## Limits and scaling of gate depletion by interface donors

### Model and dimensions

A p-type gate fills $x>0$ and an oxide $x<0$. The gate is a continuum with absolute permittivity $\varepsilon$, fully ionized acceptors of density $N_A$, holes of density $p$ and no conduction electrons. Donor-like bonds form a sheet of charge $eN$ per area at $x=0$, with $e>0$. The potential $\phi$ vanishes in the neutral bulk and equals $\psi>0$ at the interface.

The effective work function is the height of the oxide conduction-band edge above the gate Fermi level at the interface, plus a fixed electron affinity. With a fixed band offset, that edge follows the electron energy $-e\phi$, so $\Phi_{\rm eff}=\Phi_0-e\psi$, where $\Phi_0$ is the flat-band value. At zero oxide field, Poisson's equation and Gauss's law give

$$\varepsilon\phi''=e(N_A-p),\qquad -\varepsilon\phi'(0)=eN. \tag{1}$$

The depletion approximation sets $p=0$ for $x<W$ and $p=N_A$ beyond. Its parameters $\varepsilon$, $eN_A$ and $\psi$ have independent dimensions, so they form one length, $\sqrt{\varepsilon\psi/eN_A}$, and no dimensionless group. The solution $\phi=eN_A(W-x)^2/2\varepsilon$ fixes the prefactors of the width and of the required sheet density $N_d$:

$$W=\sqrt{\frac{2\varepsilon\psi}{eN_A}},\qquad N_d=N_AW=\sqrt{\frac{2\varepsilon N_A\psi}{e}}. \tag{2}$$

Mobile holes in a parabolic band with effective density of states $N_v$ add two groups, $u=e\psi/kT$ and $r=N_A/N_v$. Take local Fermi–Dirac statistics, $p=N_vF_{1/2}(\eta-e\phi/kT)$, with $F_{1/2}(\eta)=r$ and

$$F_j(y)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+\exp(t-y)}.$$

The relation $F_j'=F_{j-1}$ extends this definition to $j\le-1$; an omitted argument means $\eta$. Multiplying (1) by $\phi'$ and integrating from the bulk to the interface gives

$$N^2=\frac{2\varepsilon N_A}{e}\left[\psi-\psi_0+\psi_0\frac{F_{3/2}(\eta-u)}{F_{3/2}}\right],\qquad \psi_0=\frac{kT}{e}\frac{F_{3/2}}{F_{1/2}}. \tag{3}$$

### Large and small shifts

Since $F_{3/2}(y)<\exp y$, the last term in the bracket is below $(kT/er)\exp(\eta-u)$. For $u\gg\max(1,\eta)$, therefore,

$$N\simeq N_d\sqrt{1-\psi_0/\psi}\simeq N_d\left(1-\frac{\psi_0}{2\psi}\right). \tag{4}$$

The correction is negative because holes at the depletion edge cancel part of the acceptor charge.

For small $\psi$, the bracket in (3) starts at order $u^2$. Expanding through $u^3$ yields

$$N\simeq\frac{\varepsilon\psi}{e\lambda}\left(1-\frac{F_{-3/2}}{6F_{-1/2}}u\right),\qquad \lambda=\sqrt{\frac{\varepsilon\psi_1}{eN_A}},\qquad \psi_1=\frac{kT}{e}\frac{F_{1/2}}{F_{-1/2}}. \tag{5}$$

To leading order the gate is a linear capacitor whose thickness is the screening length $\lambda$. The linear asymptote meets the square-root law (2) at $\psi=2\psi_1$.

How closely do the two limiting laws follow the full result? The plot compares the sheet density from (3) with the linear term of (5) and the depletion law (2), for $N_A$ = 3 × 10¹⁹ cm⁻³ and $T$ = 300 K, with an assumed $N_v$ = 2 × 10¹⁹ cm⁻³ and an assumed relative permittivity of 12. The full curve lies below both asymptotes and bends smoothly from slope 1 to slope 1/2 on the logarithmic axes, so each law is accurate only well to its own side of the crossover at $2\psi_1$ = 78.0 mV.

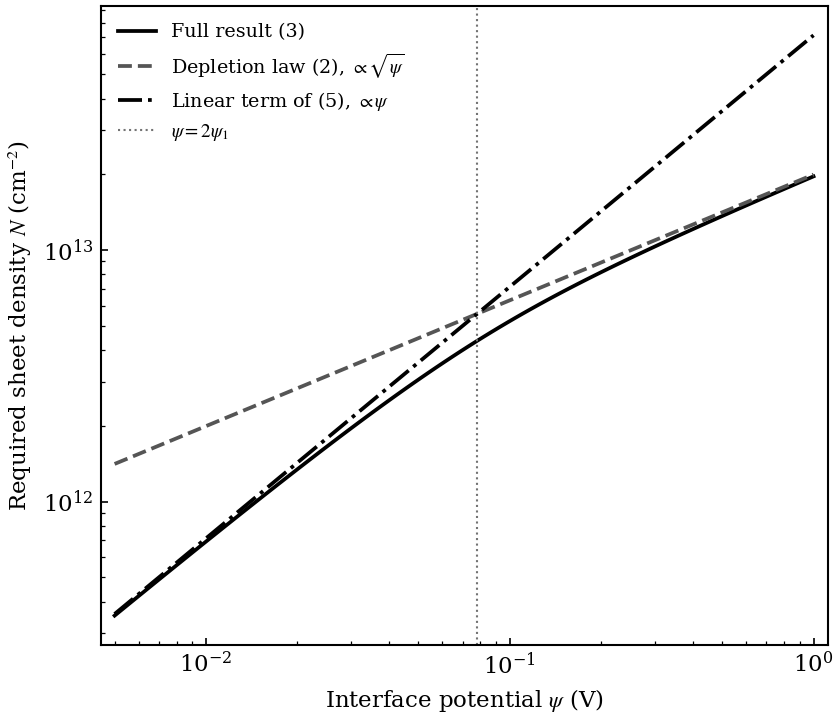

### Doping and temperature

For $r\ll1$, the series $F_j\simeq\exp\eta-2^{-j-1}\exp2\eta$ gives

$$\psi_0\simeq\frac{kT}{e}\left(1+\frac{r}{2^{5/2}}\right),\qquad \psi_1\simeq\frac{kT}{e}\left(1+\frac{r}{2^{3/2}}\right).$$

For $r\gg1$, define the zero-temperature Fermi energy $E_F=kT(3\sqrt\pi\,r/4)^{2/3}$ and $\theta=kT/E_F$. The Sommerfeld expansion $F_j\simeq\eta^{j+1}[1+\pi^2j(j+1)/6\eta^2]/\Gamma(j+2)$ gives $\eta\simeq(1-\pi^2\theta^2/12)/\theta$, and hence

$$\psi_0\simeq\frac{2E_F}{5e}\left(1+\frac{5\pi^2}{12}\theta^2\right),\qquad \psi_1\simeq\frac{2E_F}{3e}\left(1+\frac{\pi^2}{12}\theta^2\right).$$

Both voltages thus stay finite as $T\to0$. The thermal and degenerate regimes cross at $\theta=1$, that is, at $N_A=4N_v/3\sqrt\pi$.

At a fixed shift with $u\gg1$, heavier doping brings a second crossover when $2\psi_1=\psi$, or $E_F\simeq3e\psi/4$:

$$N_A^*\simeq\frac{4N_v}{3\sqrt\pi}\left(\frac{3u}{4}\right)^{3/2}.$$

Well below $N_A^*$ the required charge scales as $N_A^{1/2}$. Well above it, (5) with $\psi_1\propto N_A^{2/3}$ gives $N\propto N_A^{1/6}$.

### Density of donor states

Let the bonds have a constant density of states $D$ per area and energy, up to an edge lying $e\psi_p$ above the Fermi level at flat band. With step-function occupation, the empty, positive states number $N=eD(\psi_p-\psi)$. For $\psi\gg2\psi_1$ we equate this to $N_d$:

$$g(1-s)=\sqrt s,\qquad s=\frac{\psi}{\psi_p},\qquad g=\frac{D}{D_c},\qquad D_c=\sqrt{\frac{2\varepsilon N_A}{e^3\psi_p}}.$$

The solution $\sqrt s=(\sqrt{1+4g^2}-1)/2g$ has the limits

$$s\simeq g^2(1-2g^2)\quad(g\ll1),\qquad s\simeq1-1/g\quad(g\gg1),$$

whose leading terms cross at $g=1$. At large $g$ the work function is pinned near $\Phi_0-e\psi_p$. Varying $\Phi_0$ with this pinned value, $D$ and $N_A$ held fixed gives the pinning factor

$$S=\frac{d\Phi_{\rm eff}}{d\Phi_0}=1-\frac{d\psi}{d\psi_p}=\frac{1-s}{1+s},$$

which falls from 1 at small $g$ to $1/2g$ at large $g$.

### Oxide field

A field $\mathcal E$ directed away from the gate, in an oxide of permittivity $\varepsilon_{\rm ox}$, changes the balance to $eN=eN_AW+\varepsilon_{\rm ox}\mathcal E$. At fixed $N$, in the depletion approximation,

$$\psi(\mathcal E)=\psi(0)\left(1-\frac{\mathcal E}{\mathcal E_c}\right)^2,\qquad \mathcal E\le\mathcal E_c=\frac{eN}{\varepsilon_{\rm ox}}.$$

For $|\mathcal E|\ll\mathcal E_c$ the relative correction is $-2\mathcal E/\mathcal E_c$. For $-\mathcal E\gg\mathcal E_c$ the field controls the bending, and $\psi\propto\mathcal E^2$. At zero field the oxide permittivity drops out.

### Numbers for p+ polysilicon on ZrO₂

Take an acceptor density of 3 × 10¹⁹ cm⁻³ and $\psi$ = 0.5 V at 300 K. We assume relative permittivities of 12 for the gate and 20 for the oxide, $N_v$ = 2 × 10¹⁹ cm⁻³ and $\psi_p$ = 0.6 V. The results belong to this model. With $r$ = 1.50 and $\eta$ = 0.925, the voltages $\psi_0$ and $\psi_1$ are evaluated from the full Fermi integrals.

| Quantity | Value |
|---|---|
| Depletion width $W$ | 4.70 nm |
| Sheet density $N_d$, from (2) | 1.41 × 10¹³ cm⁻² |
| Sheet density $N$, from (3) | 1.36 × 10¹³ cm⁻² |
| Edge correction $\psi_0$ | 32.5 mV |
| Screening length $\lambda$ | 0.929 nm |
| Crossover shift $2\psi_1$ | 78.0 mV |
| Degeneracy crossover | 1.50 × 10¹⁹ cm⁻³ |
| Doping crossover $N_A^*$ | 8.3 × 10²⁰ cm⁻³ |
| Pinning crossover $D_c$ | 2.58 × 10¹³ cm⁻² eV⁻¹ |
| Field scale $\mathcal E_c$ for $N=N_d$ | 1.28 MV/cm |

The shift is 6.4 times its crossover value, so the gate lies on the depletion side. Mobile holes lower the required charge by 3.31 %, against 3.25 % from the first-order term of (4). Supplying $N_d$ takes $D$ = 1.41 × 10¹⁴ cm⁻² eV⁻¹. This corresponds to $g$ = 5.48, on the pinned side of the crossover, with $S$ = 0.091.